# The roughness of a Si(100) oxidation front from damped layer oscillations

## The readings

I model the oxidation of Si(100) as a front that converts the silicon one atomic layer after another. A property of this interface repeats whenever the front has advanced by the layer spacing $h$. Different parts of a rough front are at different stages of a layer, so their oscillations partly cancel. I want to infer the rms width $w$ of the front from this cancellation, with an error bar.

For the spacing I assume $h$ = 0.14 nm. The data will fix $w/h$, so the widths I quote in nanometres are those of the model with this spacing.

There are two specimens, a reference R and a sample S, and neither width is known. For each I have eight readings $y_j$ of an interface signal, taken while the mean depth of the front advances in steps of $h/8$. The readings are made up for this exercise, given in detector units and rounded to one decimal.

| $j$ | Reference R | Sample S |
|---|---|---|
| 0 | 54.0 | 80.0 |
| 1 | 72.7 | 82.9 |
| 2 | 92.4 | 84.6 |
| 3 | 103.2 | 84.7 |
| 4 | 101.3 | 83.3 |
| 5 | 88.0 | 80.6 |
| 6 | 67.1 | 79.0 |
| 7 | 50.7 | 78.4 |

I treat the reading errors as independent and Gaussian, with zero mean and a common standard deviation $\sigma$ = 0.2 that includes the rounding. Every uncertainty below is one standard deviation.

## Premises

1. **Local depth.** I divide the interface into patches, each containing many atomic sites. In a patch, $\ell$ layers are fully converted and a fraction $\theta$ of the sites of the next layer is converted. The depth of the patch, counted positive into the silicon, is $z=h(\ell+\theta)$. It is a continuous variable although the lattice is discrete.

2. **Local signal.** The sites of the incomplete layer are converted independently of each other. A pair of neighbouring sites then has one converted and one unconverted member with probability $2\theta(1-\theta)$. I take the local signal to be proportional to the number of such pairs and normalise it to a maximum of one, $p=4\theta(1-\theta)$. As a function of $z$ it has period $h$.

3. **Roughness.** The patch depths are $z=\bar z+\xi$, where $\bar z$ is the mean depth and $\xi$ is Gaussian with zero mean and rms value $w$. The distribution of $\xi$ stays the same during the eight readings on a specimen.

4. **Detector.** It records the area average of the local signal, $y=B+G\langle p\rangle$. The gain $G>0$ is common to both specimens, and each specimen has its own constant background $B$.

5. **Sampling.** Reading $j$ is taken at $\bar z=\bar z_0+jh/8$. The starting phase $\varphi=2\pi\bar z_0/h$ is unknown for each specimen.

This leaves seven unknowns for sixteen readings: the gain, two backgrounds, two phases and the widths $w_R$ and $w_S$.

## What roughness does to a periodic property

I first take any bounded property $f(z)$ of period $h$. With $k=2\pi/h$, its Fourier coefficients are

$$f_n=\frac1h\int_0^h f(z)\,e^{-inkz}\,dz .$$

If $P(\xi)$ is the normalised distribution of depths, the area average is $\bar f(\bar z)=\int P(\xi)f(\bar z+\xi)\,d\xi$, which has the same period. To find its coefficients I exchange the two integrations and insert $e^{ink\xi}e^{-ink\xi}=1$:

$$\bar f_n=\int P(\xi)\,e^{ink\xi}\left[\frac1h\int_0^h f(\bar z+\xi)\,e^{-ink(\bar z+\xi)}\,d\bar z\right]d\xi .$$

The bracket is an integral over one full period, so it equals $f_n$ whatever the value of $\xi$. Therefore

$$\bar f_n=f_n\,D(nk),\qquad D(q)=\int_{-\infty}^{\infty}P(\xi)\,e^{iq\xi}\,d\xi .$$

Each harmonic is multiplied by a factor that depends on the distribution of depths and not on the property observed.

For the Gaussian $P=e^{-\xi^2/2w^2}/(\sqrt{2\pi}\,w)$ I have $\xi P=-w^2\,dP/d\xi$. Differentiating $D$ and integrating by parts gives

$$\frac{dD}{dq}=-iw^2\int\frac{dP}{d\xi}\,e^{iq\xi}\,d\xi=-qw^2D .$$

With $D(0)=1$ the solution is $D=e^{-q^2w^2/2}$. The damping factor of harmonic $n$ is thus

$$D_n\equiv D(nk)=e^{-n^2x},\qquad x=\frac{2\pi^2w^2}{h^2}. \tag{1}$$

In particular, the first harmonic of any such property is reduced by $\exp(-2\pi^2w^2/h^2)$. The factors are real and positive, so Gaussian roughness shifts no phase. Since $D_0=1$, it also leaves the average over a period unchanged.

## The forward model

The local signal has the mean $\int_0^1 4\theta(1-\theta)\,d\theta=2/3$. For $n\ge1$, two integrations by parts give

$$\int_0^1\theta(1-\theta)\cos(2\pi n\theta)\,d\theta=-\frac{1}{2\pi^2n^2}.$$

The sine coefficients vanish because $p$ is symmetric about $\theta=1/2$. Hence

$$p(z)=\frac23-\frac{4}{\pi^2}\sum_{n=1}^{\infty}\frac{\cos nkz}{n^2}.$$

Applying (1) term by term, I get the noise-free readings

$$y_j=\bar y-\sum_{n=1}^{\infty}a_n\cos\!\left(n\varphi+\frac{\pi nj}{4}\right),\qquad a_n=\frac{A}{n^2}\,e^{-n^2x}, \tag{2}$$

where $\bar y=B+2G/3$ and $A=4G/\pi^2$. The constant $A$ is the first-harmonic amplitude that a flat front would give.

Equation (2) shows what can be inferred. The mean $\bar y$ says nothing about the gain, because the background is free. The first harmonic alone cannot give the width either: replacing $A$ by $\lambda A$ and $x$ by $x+\ln\lambda$ leaves $a_1$ unchanged. I need a second harmonic to separate the two, since the ratio

$$\frac{a_2}{a_1}=\frac14\,e^{-3x}$$

does not contain the gain. Once one specimen has supplied $A$ in this way, the first harmonic is enough for the other.

## From readings to amplitudes

For $m=1,2$ I form the sums

$$U_m=\frac14\sum_{j=0}^{7}y_j\cos\frac{\pi mj}{4},\qquad V_m=\frac14\sum_{j=0}^{7}y_j\sin\frac{\pi mj}{4}.$$

Written out, they are

$$U_1=\frac14\left[y_0-y_4+\frac{y_1-y_3-y_5+y_7}{\sqrt2}\right],\qquad U_2=\frac{y_0-y_2+y_4-y_6}{4},$$

$$V_1=\frac14\left[y_2-y_6+\frac{y_1+y_3-y_5-y_7}{\sqrt2}\right],\qquad V_2=\frac{y_1-y_3+y_5-y_7}{4}.$$

On the eight points, the four cosine and sine vectors are orthogonal to each other and to a constant, and each has squared length 4. Inserting (2) gives

$$U_m=-a_m\cos m\varphi,\qquad V_m=a_m\sin m\varphi,\qquad a_m=\sqrt{U_m^2+V_m^2}, \tag{3}$$

apart from the higher harmonics with $n\equiv\pm m$ modulo 8, which the grid cannot tell from harmonic $m$. The lowest of these is $n=6$. Their combined amplitude is bounded by

$$\sum_{n\ge6}a_n\le Ae^{-36x}\sum_{n\ge6}\frac1{n^2}<\frac{A}{5}\,e^{-36x}, \tag{4}$$

where I bounded the last sum by $\int_5^\infty dn/n^2$. I drop these harmonics now and evaluate the bound once I have $A$ and $x$.

The same orthogonality fixes the noise. Each sum is linear in the readings, so its variance is $\sigma^2\cdot4/16$, and the covariance of two different sums is zero. All the $U_m$ and $V_m$ thus have independent errors with the standard deviation $\sigma_a=\sigma/2$ = 0.10.

| Specimen and harmonic | $U_m$ | $V_m$ | $a_m$ |
|---|---|---|---|
| R, $m=1$ | -23.810 | 12.901 | 27.081 |
| R, $m=2$ | -1.050 | 1.700 | 1.998 |
| S, $m=1$ | -1.532 | 2.920 | 3.298 |
| S, $m=2$ | -0.075 | 0.100 | 0.125 |

Noise alone would give an amplitude with rms value $\sqrt2\,\sigma_a$ = 0.141. The second harmonic of S is below that level, so I cannot use it to find a width. The second harmonic of R exceeds $10\sigma_a$, and R will therefore supply the calibration.

## The inversion

I take logarithms of the three usable amplitudes:

$$L_1=\ln a_{1R},\qquad L_2=\ln(4a_{2R}),\qquad L_3=\ln a_{1S}.$$

Equation (2) then becomes a linear system,

$$L_1=\ln A-x_R,\qquad L_2=\ln A-4x_R,\qquad L_3=\ln A-x_S .$$

Subtracting the second equation from the first gives $x_R$. The first then gives $\ln A$, and the third gives $x_S$:

$$x_R=\frac{L_1-L_2}{3},\qquad \ln A=\frac{4L_1-L_2}{3},\qquad x_S=\frac{4L_1-L_2}{3}-L_3 . \tag{5}$$

The solution is unique. It describes real, nonzero widths if $a_{1R}>4a_{2R}$ and $a_{1S}<A$, and the data satisfy both conditions. I find $x_R$ = 0.407, $A$ = 40.67 and $x_S$ = 2.512.

Solving (1) for the width,

$$w=\frac h\pi\sqrt{\frac x2}, \tag{6}$$

I obtain $w_R$ = 0.0201 nm and $w_S$ = 0.0499 nm. The reference keeps the fraction $e^{-x_R}$ = 0.666 of the first harmonic of a flat front, and the sample keeps $e^{-x_S}$ = 0.0811.

The other unknowns follow directly. The gain is $G=\pi^2A/4$ = 100.4. Both values of $U_1$ are negative, so (3) gives $\varphi=\arctan(-V_1/U_1)$, which is 0.497 rad for R and 1.09 rad for S. The means of the readings are 78.67 and 81.69. Subtracting $2G/3$ leaves the backgrounds $B_R$ = 11.8 and $B_S$ = 14.8.

The bound (4) is larger for the smoother specimen R, where it equals 3.6 × 10⁻⁶. This is less than a thousandth of $\sigma_a$, so dropping the harmonics with $n\ge6$ is consistent with the solution.

## How the reading errors carry through

### Amplitudes and phases

To first order in the errors, (3) gives

$$\delta a=\frac{U\,\delta U+V\,\delta V}{a},\qquad \delta(m\varphi)=\frac{V\,\delta U-U\,\delta V}{a^2}.$$

Since $\delta U$ and $\delta V$ are independent and have equal variance, $\delta a$ has the standard deviation $\sigma_a$ at any phase. The logarithm of the amplitude and the phase angle $m\varphi$ both have the standard deviation $\varepsilon=\sigma_a/a$. The three logarithms therefore have independent errors:

- $L_1$ has $\varepsilon_1=\sigma_a/a_{1R}$ = 0.00369;
- $L_2$ has $\varepsilon_2=\sigma_a/a_{2R}$ = 0.0500;
- $L_3$ has $\varepsilon_3=\sigma_a/a_{1S}$ = 0.0303.

These are the expansion parameters of the linearisation, and each is below one tenth.

At second order, noise shifts the expectation of a function of $U$ and $V$ by $\sigma_a^2/2$ times its Laplacian. For the logarithm of the amplitude,

$$\left(\frac{\partial^2}{\partial U^2}+\frac{\partial^2}{\partial V^2}\right)\ln\sqrt{U^2+V^2}=\frac{V^2-U^2}{a^4}+\frac{U^2-V^2}{a^4}=0 .$$

The estimates (5) are linear in such logarithms, so they carry no bias of order $\sigma_a^2$.

### Exponents and gain

The variances add with the squares of the coefficients in (5):

$$\sigma^2(x_R)=\frac{\varepsilon_1^2+\varepsilon_2^2}{9},\qquad \sigma^2(\ln A)=\frac{16\varepsilon_1^2+\varepsilon_2^2}{9},$$

$$\sigma^2(x_S)=\frac{16\varepsilon_1^2+\varepsilon_2^2}{9}+\varepsilon_3^2 . \tag{7}$$

The values are $\sigma(x_R)$ = 0.017 and $\sigma(x_S)$ = 0.035. The gain has the same relative error as $A$, which makes its uncertainty 1.7.

Of the variance of $x_S$, the first harmonic of the reference contributes 2.0 %, its second harmonic 23 %, and the first harmonic of the sample 75 %. Averaging two independent runs on a specimen halves that specimen's terms in (7). The sample's term is more than half of the total, so a repeat on S gains more than a repeat on R.

The two exponents share the errors of $L_1$ and $L_2$. Multiplying their coefficients in (5) gives

$$\operatorname{cov}(x_R,x_S)=\frac{4\varepsilon_1^2+\varepsilon_2^2}{9},$$

which corresponds to a correlation coefficient of 0.49. An error that makes the reference look rougher raises the inferred gain, and the sample then looks rougher too.

### Widths

Equation (6) gives $\delta w/w=\delta x/(2x)$, so

$$\frac{\sigma(w)}{w}=\frac{\sigma(x)}{2x}. \tag{8}$$

The uncertainties are $\sigma(w_R)$ = 4.1 × 10⁻⁴ nm and $\sigma(w_S)$ = 3.5 × 10⁻⁴ nm. The relative error of the damping factor $e^{-x}$ is $\sigma(x)$, which for the sample is 3.5 %. By (8) the relative error of its width is smaller by the factor $2x_S$ = 5.0 and amounts to 0.70 %.

The second harmonic cancels from the difference of the exponents:

$$w_S^2-w_R^2=\frac{h^2}{2\pi^2}\ln\frac{a_{1R}}{a_{1S}} .$$

Had I treated the reference as flat, I would have reported the square root of this expression, 0.0457 nm, as the width of the sample. That value is too low by more than ten times $\sigma(w_S)$.

### Errors in the premises on gain and spacing

Suppose the gain on the sample were $1+g$ times the gain on the reference. Then $L_3$ would contain an extra $\ln(1+g)$, and (5) would underestimate $x_S$ by that amount. The shift equals the statistical error when $g=e^{\sigma(x_S)}-1$, which is 3.6 %.

The spacing does not appear in (5), provided the steps are eighths of the true period. By (6), a relative error in the assumed $h$ passes unchanged into both widths and leaves $w/h$ unaffected. Neither of these two errors is included in the uncertainties I quote.

## Checks on the unused information

The inversion used seven combinations of the sixteen readings. The other nine are available to test the model.

One of them is the phase of the second harmonic of R. Because $D_1$ and $D_2$ are real and positive, this phase must be twice that of the first harmonic. With $U_{2R}<0$, the mismatch is

$$\Delta=\arctan\!\left(-\frac{V_{2R}}{U_{2R}}\right)-2\varphi_R,\qquad \sigma(\Delta)=\sqrt{\varepsilon_2^2+4\varepsilon_1^2}.$$

I find $\Delta$ = 0.024 rad with an uncertainty of 0.051 rad, so it agrees with zero within one standard deviation.

For a test of all the readings, I put the inferred parameters into (2), keep the terms through $n=5$, and subtract the result from the data. The squared residuals, summed and divided by $\sigma^2$, give 5.1 for R and 4.7 for S, in total $\chi^2$ = 9.7. The least-squares minimum cannot exceed this total. For Gaussian errors and a model linearised about the solution, that minimum follows a chi-square distribution with nine degrees of freedom, whose mean is 9 and whose standard deviation is $\sqrt{18}$. My total is below the mean plus one standard deviation, so the residuals give me no reason to reject the model.

The model also predicts the second harmonic of the sample, $Ae^{-4x_S}/4$ = 4.4 × 10⁻⁴. Averaging $N$ runs lowers $\sigma_a$ by $\sqrt N$, so it would take about 5 × 10⁴ runs to bring $\sigma_a$ down to this amplitude.

Once $A$ is known, (2) fixes both harmonics at every width. The figure shows $a_1$ and $a_2$ against $w$ for $A$ = 40.67 and $h$ = 0.14 nm, with the three amplitudes used in the inversion as points. On the logarithmic scale the second harmonic falls four times as steeply as the first, so it lies well above the noise level $\sqrt2\,\sigma_a$ at $w_R$ but far below it at $w_S$, where only the first harmonic can be measured.

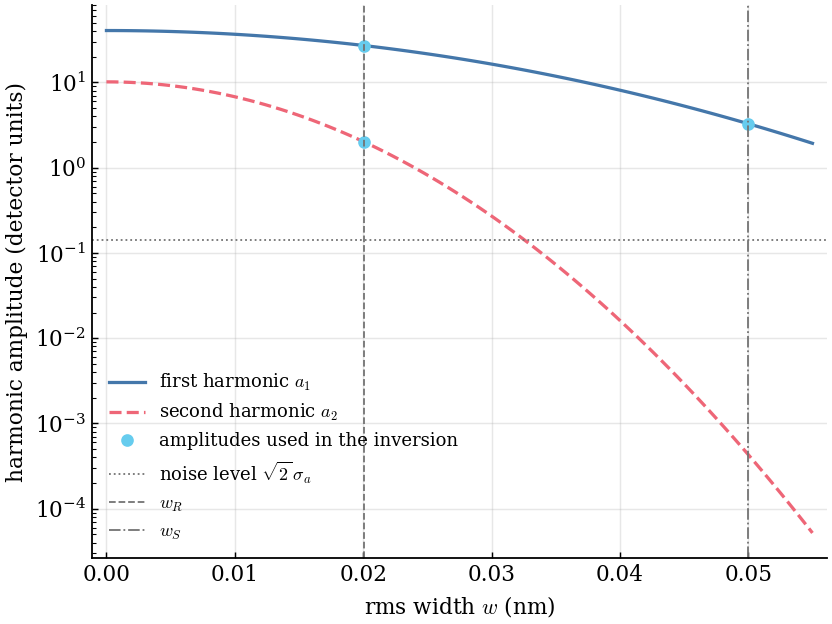

## The widths these readings can resolve

With $A$ regarded as known, the remaining error of $x$ is $\sigma_a/a_1=(\sigma_a/A)\,e^{x}$. Equation (8) becomes

$$\frac{\sigma(w)}{w}=\frac{\sigma_a}{A}\,\frac{e^x}{2x}.$$

The derivative of $e^x/x$ is $e^x(x-1)/x^2$, so the relative error is least at $x=1$. This corresponds to $w=h/(\pi\sqrt2)$ = 0.0315 nm, where the relative error is 0.33 %. A smoother front changes the amplitude too little to do as well, and a rougher front leaves too little amplitude.

If I require $a_1\ge3\sigma_a$ for an oscillation to count as detected, the largest measurable width is

$$w_{\max}=\frac h\pi\sqrt{\frac12\ln\frac{A}{3\sigma_a}} .$$

For these readings it is 0.070 nm. The noise enters through the square root of a logarithm, and a tenfold reduction of it raises the limit to 0.085 nm.

## What the Gaussian premise contributes

I now keep the calibration from R and drop the Gaussian premise for S. The bound (4) rests on that premise, so throughout this section I assume instead that the harmonics with $n\ge6$ can still be dropped from the sums $U_m$ and $V_m$ of S. Under this assumption the readings determine $|D_1|=a_{1S}/A$, but this number no longer fixes a width.

A lower bound survives. For any distribution with zero mean and rms value $w$, the inequality $\cos k\xi\ge1-k^2\xi^2/2$ gives

$$|D_1|\ge\langle\cos k\xi\rangle\ge1-\frac{k^2w^2}{2},\qquad\text{so}\qquad w\ge\frac{h}{2\pi}\sqrt{2\,(1-|D_1|)} .$$

With $|D_1|=a_{1S}/A$, the bound for the sample is 0.0302 nm. There is no upper bound. Moving some patches by whole multiples of $h$ leaves every local signal as it was, and such moves can make the variance of the depths as large as I like.

A particular alternative can be tested against the second harmonic. For depths spread uniformly over $-b<\xi<b$, the width is $w=b/\sqrt3$ and

$$D_n=\frac{\sin n\beta}{n\beta},\qquad \beta=kb .$$

The narrowest such distribution that reproduces the observed $|D_1|$ has $\beta$ = 2.90 and $w$ = 0.0374 nm. Since $D_2=D_1\cos\beta$, it predicts $a_{2S}=a_{1S}|\cos\beta|/4$ = 0.80. This exceeds the observed amplitude by more than $5\sigma_a$, so I reject that distribution. The Gaussian, with its much smaller second harmonic, passes the same test.

## The inferred widths

The width $w$ describes the depths of patches. Within a patch, individual sites lie at depth $h\ell$ with probability $1-\theta$ and at $h(\ell+1)$ with probability $\theta$, which gives a variance $h^2\theta(1-\theta)=h^2p/4$. By the law of total variance, the depths of individual sites have the variance $w^2+h^2\langle p\rangle/4$. Averaged over one period, this is

$$W^2=w^2+\frac{h^2}{6}.$$

For the sample, the rms width counted site by site is therefore $W$ = 0.0759 nm. The width that belongs in the damping factor (1) is the patch width $w$.

Under the five premises and with the assumed spacing, the readings give:

| Specimen | $w/h$ | $w$ (nm) | $\exp(-2\pi^2w^2/h^2)$ |
|---|---|---|---|
| R | 0.144 ± 0.003 | 0.0201 ± 0.0004 | 0.666 ± 0.011 |
| S | 0.357 ± 0.002 | 0.0499 ± 0.0003 | 0.081 ± 0.003 |